# Two-photon yield from a gap

An atom can absorb two photons from a weak, short pulse if their frequencies add up to the transition frequency. They then lie at offsets $+\Omega$ and $-\Omega$ from half that frequency, and all such pairs add to one excitation amplitude.

Take a Gaussian pulse centred there, with field spectrum $\propto e^{-\Omega^2/2\sigma^2}$ and no intermediate state near resonance. A mask shifts the phase by $\pi$ at all offsets above $s$. Pairs with one shifted member change sign; pairs with none or both shifted do not.

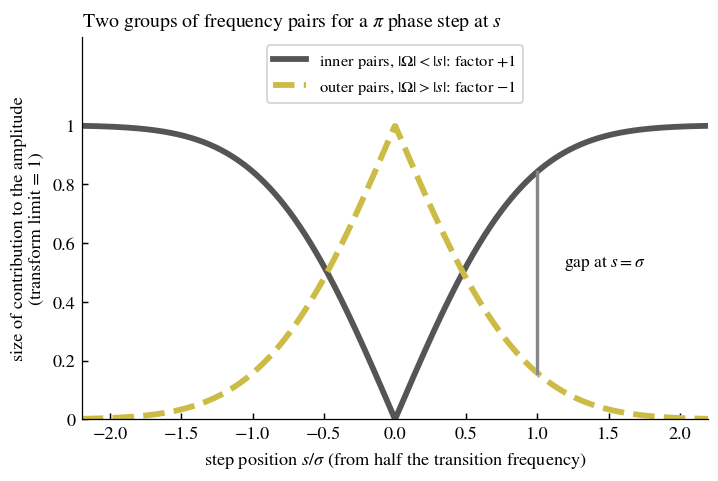

## Measure, then square

The curves give the sizes of the two contributions, relative to the unshaped pulse. Their signs are opposite, so the net amplitude has the size of the vertical gap between them, and the excited population is that gap squared. The grey bar is slightly shorter than 0.7, so the yield at $s=\sigma$ is slightly below $0.7^2=0.49$. The mask has cost about half the excitation without removing any light.

Now slide the step from the bar towards the centre. Where the curves meet, the pulse leaves the atom unexcited; read that position off the axis. Further in, the gap reopens with the outer pairs ahead. At $s=0$ every pair carries the same minus sign, which squaring removes, and the full yield returns.